# Equivalent oxide thickness and field division in a dielectric stack

**Premises and conventions**

- The stack has $n$ plane insulating layers. Layer $i$ has thickness $t_i$ and a uniform, field-independent relative permittivity $k_i>0$.
- All quantities are static and vary along the stack normal $x$ alone. The gate surface is at $x=0$, the substrate surface at $x=T=\sum_i t_i$. Layers are numbered from the gate.
- $E=-d\varphi/dx$, so a positive field points from gate to substrate. The stack voltage is $V=\varphi(0)-\varphi(T)$, the drop across the insulators themselves.
- There is no free charge in the layers or at their interfaces. There are no dipole sheets, so $\varphi$ is continuous. Problem 6 drops the first of these two premises at one interface.
- The symbol $S=\sum_i t_i/k_i$ is used throughout. It has the dimension of a length.

## Problem 1. One displacement for all layers

Show that the electric displacement $D$ has the same value in every layer. Find the ratio of the fields in two layers, and the bound charge at an interface.

**Solution.** Gauss's law for free charge reads $\nabla\cdot\mathbf D=\rho_{\text{free}}$. Inside a layer $\rho_{\text{free}}=0$ and fields depend on $x$ alone, so

$$\frac{dD}{dx}=0 .$$

$D$ is constant within each layer. Now put a flat box of vanishing height around the interface between layers $j$ and $j+1$. The flux out of the box equals the enclosed free charge:

$$D_{j+1}-D_j=\sigma_{\text{free}}=0 .$$

One value $D$ therefore holds from gate to substrate. With $D=\varepsilon_0k_jE_j$,

$$E_j=\frac{D}{\varepsilon_0k_j},\qquad \frac{E_i}{E_j}=\frac{k_j}{k_i}.$$

The field does jump at an interface where $k$ changes. Its source is bound charge. The polarization is $P_j=D-\varepsilon_0E_j=D(1-1/k_j)$, and the bound sheet charge is

$$\sigma_{\text{bound}}=P_j-P_{j+1}=D\left(\frac1{k_{j+1}}-\frac1{k_j}\right)=\varepsilon_0(E_{j+1}-E_j).$$

"Charge-free" thus refers to free charge; bound charge is already contained in $k$.

## Problem 2. The voltage fixes the fields

Express $D$ and each $E_j$ by the stack voltage $V$.

**Solution.** The field is uniform within each layer and $\varphi$ is continuous at the interfaces, so

$$V=\int_0^T E\,dx=\sum_iE_it_i=\frac{D}{\varepsilon_0}\sum_i\frac{t_i}{k_i}=\frac{DS}{\varepsilon_0}.$$

Solve for $D$ and insert it in the result of Problem 1:

$$D=\frac{\varepsilon_0V}{S},\qquad \boxed{E_j=\frac{V}{k_jS}=\frac{V}{k_j\sum_i t_i/k_i}}$$

Two checks:

- For $n=1$, $S=t_1/k_1$ and $E_1=V/t_1$; the permittivity cancels.
- If all $k_i$ are equal, $S=T/k$ and every field is $V/T$.

The sum $S$ does not depend on the order of its terms. Rearranging the layers leaves the field in each of them unchanged.

## Problem 3. Capacitance and equivalent oxide thickness

Find the capacitance per area $c$ of the stack. Then find the thickness of a single reference layer that has the same $c$.

**Solution.** Treat the gate as a conductor with zero field inside. A flat box around its surface gives the gate charge per area, $Q=D$. Hence

$$c=\frac QV=\frac{\varepsilon_0}{S},\qquad \frac1c=\sum_i\frac{t_i}{\varepsilon_0k_i}.$$

This is the series rule: reciprocal capacitances add.

The field energy per area gives the same $c$ by another route:

$$w=\sum_i\tfrac12DE_it_i=\tfrac12DV=\tfrac12\,\frac{\varepsilon_0}{S}\,V^2=\tfrac12cV^2 .$$

The equivalent oxide thickness (EOT) is defined as the thickness $t_{\text{eq}}$ of one layer of reference permittivity $k_{\text{ref}}$ with equal capacitance per area. The convention here is $k_{\text{ref}}=$ 3.9. Equating the two capacitances,

$$\frac{\varepsilon_0k_{\text{ref}}}{t_{\text{eq}}}=\frac{\varepsilon_0}{S}
\quad\Longrightarrow\quad
\boxed{t_{\text{eq}}=k_{\text{ref}}\sum_i\frac{t_i}{k_i}}$$

Each layer contributes $k_{\text{ref}}t_i/k_i$. A layer with $k_i>k_{\text{ref}}$ contributes less than its physical thickness.

In terms of the EOT the field is

$$E_j=\frac{k_{\text{ref}}}{k_j}\,\frac{V}{t_{\text{eq}}}.$$

The quotient $V/t_{\text{eq}}$ is therefore the field in a layer with $k_j=k_{\text{ref}}$. In a layer of another permittivity the factor $k_{\text{ref}}/k_j$ is needed.

## Problem 4. Highest field and largest voltage

Which layer has the highest field magnitude, and which takes the largest part of the voltage? Compare the fields with the mean field $V/T$. Let $V\neq0$.

**Solution.** All layers share $V$ and $S$, so $|E_j|\propto1/k_j$. The layer of lowest permittivity carries the highest field, whatever its thickness or position. Layers that tie for the lowest permittivity carry equal fields.

The voltage across layer $j$ is

$$V_j=E_jt_j=f_jV,\qquad f_j=\frac{t_j/k_j}{S},\qquad \sum_jf_j=1 .$$

The voltage is ranked by $t_j/k_j$, the field by $1/k_j$. These rankings can differ. For two layers with $k_2>k_1$, layer 1 has the higher field, yet layer 2 takes the larger voltage if

$$\frac{t_2}{t_1}>\frac{k_2}{k_1}.$$

For the mean field, define $k_{\text{eff}}=T/S$, the permittivity of a uniform layer of thickness $T$ with the same capacitance per area. Then

$$\frac{E_j}{V/T}=\frac{k_{\text{eff}}}{k_j}.$$

A layer has more than the mean field if $k_j<k_{\text{eff}}$ and less if $k_j>k_{\text{eff}}$. Since $V/T=\sum_i(t_i/T)E_i$ is an average with positive weights, it lies strictly between the lowest and highest field when the permittivities are not all equal.

## Problem 5. Changing one layer

At fixed $V$, the permittivity of layer $j$ is changed while all else is kept. How do the EOT and the fields respond? What happens for $k_j\to\infty$?

**Solution.** The derivative of $S$ is $\partial S/\partial k_j=-t_j/k_j^2$, so

$$\frac{\partial\ln S}{\partial\ln k_j}=-\frac{t_j/k_j}{S}=-f_j .$$

The EOT is proportional to $S$ and has the same logarithmic derivative, $-f_j$. For the fields, $\ln|E_i|=\ln|V|-\ln k_i-\ln S$ gives

$$\frac{\partial\ln|E_i|}{\partial\ln k_j}=f_j\quad(i\neq j),\qquad
\frac{\partial\ln|E_j|}{\partial\ln k_j}=f_j-1 .$$

In a stack of two or more layers $0<f_j<1$. Raising $k_j$ lowers the field in layer $j$ and raises it in every other layer: voltage moves from the changed layer to the rest.

For $k_j\to\infty$ the term $t_j/k_j$ vanishes from $S$. The other fields rise to the finite limit

$$E_i\to\frac{V}{k_i\,(S-t_j/k_j)}\qquad(i\neq j),$$

where $S$ and $k_j$ on the right are the original values. Measured from the original field, this is a rise by the factor $1/(1-f_j)$.

## Problem 6. A charged interface

A free sheet charge $\sigma$ per area now sits at the interface between layers $m$ and $m+1$. Find the fields at given $V$.

**Solution.** The flat box of Problem 1 now encloses $\sigma$. Let $D_a$ be the displacement on the gate side of the sheet and $D_b$ that on the substrate side:

$$D_b=D_a+\sigma .$$

Split the sum as $S=S_a+S_b$, with $S_a=\sum_{i\le m}t_i/k_i$ and $S_b=\sum_{i>m}t_i/k_i$. The voltage condition is

$$\varepsilon_0V=D_aS_a+D_bS_b=D_aS+\sigma S_b .$$

Hence

$$E_j=\frac{V-\sigma S_b/\varepsilon_0}{k_jS}\quad(j\le m),\qquad
E_j=\frac{V+\sigma S_a/\varepsilon_0}{k_jS}\quad(j>m).$$

For $\sigma=0$ both expressions return to Problem 2.

For $V>0$ and $\sigma<0$, the field rises on the gate side and falls on the substrate side. It vanishes throughout the substrate side at $\sigma=-\varepsilon_0V/S_a$. At that charge a substrate-side layer has zero field even if its permittivity is the lowest in the stack. The ranking of Problem 4 thus rests on the absence of free charge.

Two layers of equal permittivity $k$ on opposite sides of the sheet differ in field by $E_b-E_a=\sigma/(\varepsilon_0k)$.

## Problem 7. Oxide/nitride/oxide memory stack

An SiO₂/Si₃N₄/SiO₂ memory stack has layers of 4/6/5 nm, listed from substrate to gate. The drop across the insulators is $V=$ 12 V. The model assumes relative permittivities of 3.9 for both oxides and 7.5 for the nitride.

(a) Find the EOT, the fields and the voltages without free charge.
(b) How far does the oxide field depend on the assumed nitride permittivity?
(c) Which density $N$ of trapped electrons, placed as a sheet at the interface between nitride and bottom oxide, lowers the bottom-oxide field by 10 % at the same $V$?

**Solution (a).** The terms $t_i/k_i$ are 1.28 nm for the top oxide, 0.800 nm for the nitride and 1.03 nm for the bottom oxide. Their sum is $S=$ 3.11 nm, and

$$t_{\text{eq}}=k_{\text{ref}}S .$$

The EOT is 12.1 nm, against a physical thickness of 15 nm. The nitride contributes 3.12 nm to it. With $E_j=V/(k_jS)$ and $V_j=E_jt_j$:

| Layer, from the gate | Thickness (nm) | Field (V/nm) | Voltage (V) |
|---|---:|---:|---:|
| top oxide | 5 | 0.990 | 4.95 |
| nitride | 6 | 0.515 | 3.09 |
| bottom oxide | 4 | 0.990 | 3.96 |

The two oxides tie for the lowest permittivity and carry the same, highest field. The mean field, 0.800 V/nm, lies between the nitride and oxide values. The nitride is the thickest layer but takes the smallest voltage, because its $t/k$ is the smallest.

The gate charge per area, $D=\varepsilon_0V/S$, corresponds to 2.13 × 10¹³ elementary charges per cm².

**Solution (b).** The nitride's voltage fraction is $f=$ 0.257. By Problem 5 this is also the logarithmic derivative of the oxide field with respect to $k_{\text{nitride}}$: to first order, a 1 % rise in $k_{\text{nitride}}$ raises the oxide field by 0.257 %.

Bounds follow without a value for $k_{\text{nitride}}$. The oxide field increases with $k_{\text{nitride}}$. At $k_{\text{nitride}}=k_{\text{oxide}}$ it equals $V/T$, and for $k_{\text{nitride}}\to\infty$ it tends to $V$ divided by the summed oxide thickness. For every nitride permittivity above that of the oxide, the oxide field lies between 0.800 and 1.33 V/nm.

The field in the oxides and in the nitride is plotted against $k_{\text{nitride}}$ without free charge, with $V=$ 12 V, the oxide permittivity of 3.9 and the layer thicknesses held fixed. Both curves start at the mean field $V/T$, where the permittivities are equal. As $k_{\text{nitride}}$ grows, the oxide field levels off towards its upper bound, while the nitride field keeps falling.

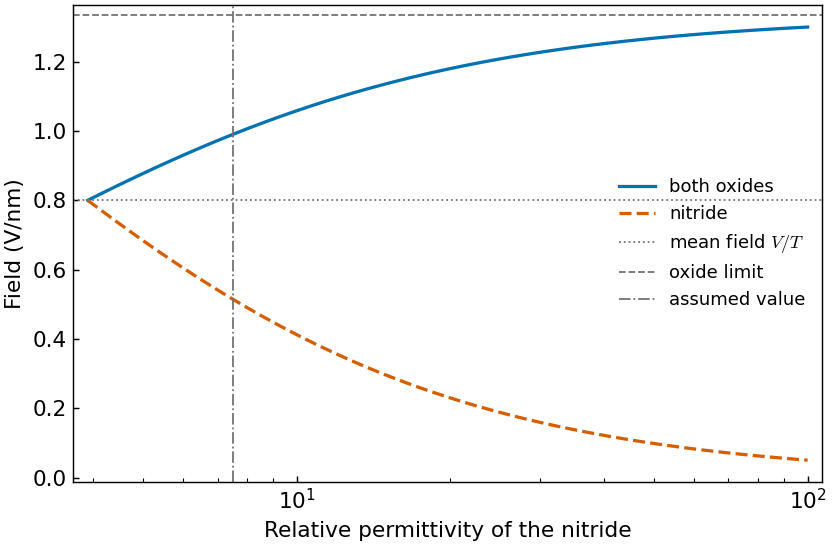

**Solution (c).** Counted from the gate, the sheet lies behind layer $m=2$. So $S_a$ contains the top oxide and the nitride, and $\sigma=-qN$ with elementary charge $q$. By Problem 6 the bottom-oxide field is lowered by the fraction

$$r=\frac{qNS_a}{\varepsilon_0V}\quad\Longrightarrow\quad N=\frac{r\,\varepsilon_0V}{qS_a}.$$

For $r=$ 10 % this gives $N=$ 3.19 × 10¹² cm⁻². The bottom-oxide field falls to 0.891 V/nm, while the top-oxide field rises to 1.04 V/nm and the nitride field to 0.540 V/nm. The two oxides have equal permittivity but no longer equal fields.